# A nearly pure state can still mislead you

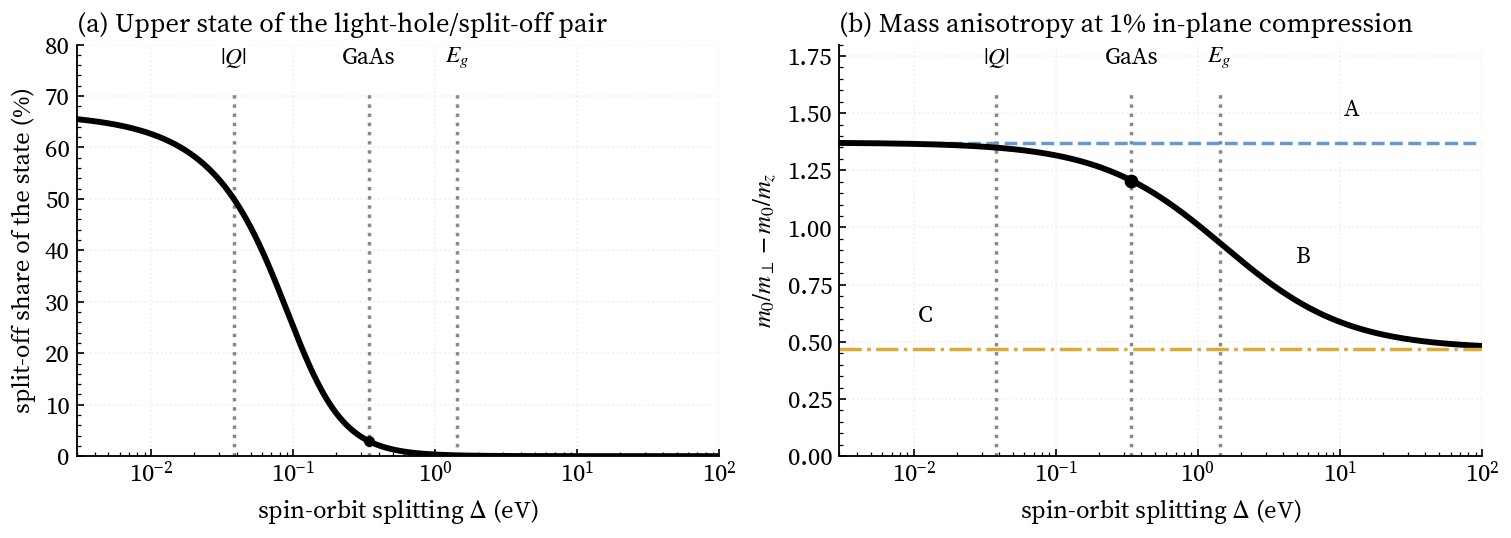

Many of us drop an admixture once a state is nearly pure. Test that habit on GaAs, compressed by 1% in the plane, in an eight-band model.

Start at the dot on the left. Its height is the split-off share of a hole state that is otherwise light-hole. Small, yes. But a share is a squared amplitude, and the amplitude here is about 0.17.

Now the right panel: how much the conduction electron's inverse mass differs between in-plane and growth directions. Curve B includes the mixing; line C leaves it out. At the GaAs dot, B stands near 1.2 and C just below 0.5. Neglect has cost us more than half the anisotropy.

## Which energy decides?

Follow B down until it is midway between A, the limit without spin-orbit coupling, and C. Which dotted line are you standing on?

Purity needs a splitting $\Delta$ well above the strain energy $|Q|$. The mass is stricter. Amplitudes interfere, so mixing enters as $Q/\Delta$, unsquared. The two levels' different distances from the conduction band contribute another $\Delta/(E_g+\Delta)$. The $\Delta$ cancels, and only $E_g+\Delta$ remains to suppress the effect.

One caution: the momentum coupling is held fixed here. In a real layer, its strain dependence could even reverse the anisotropy.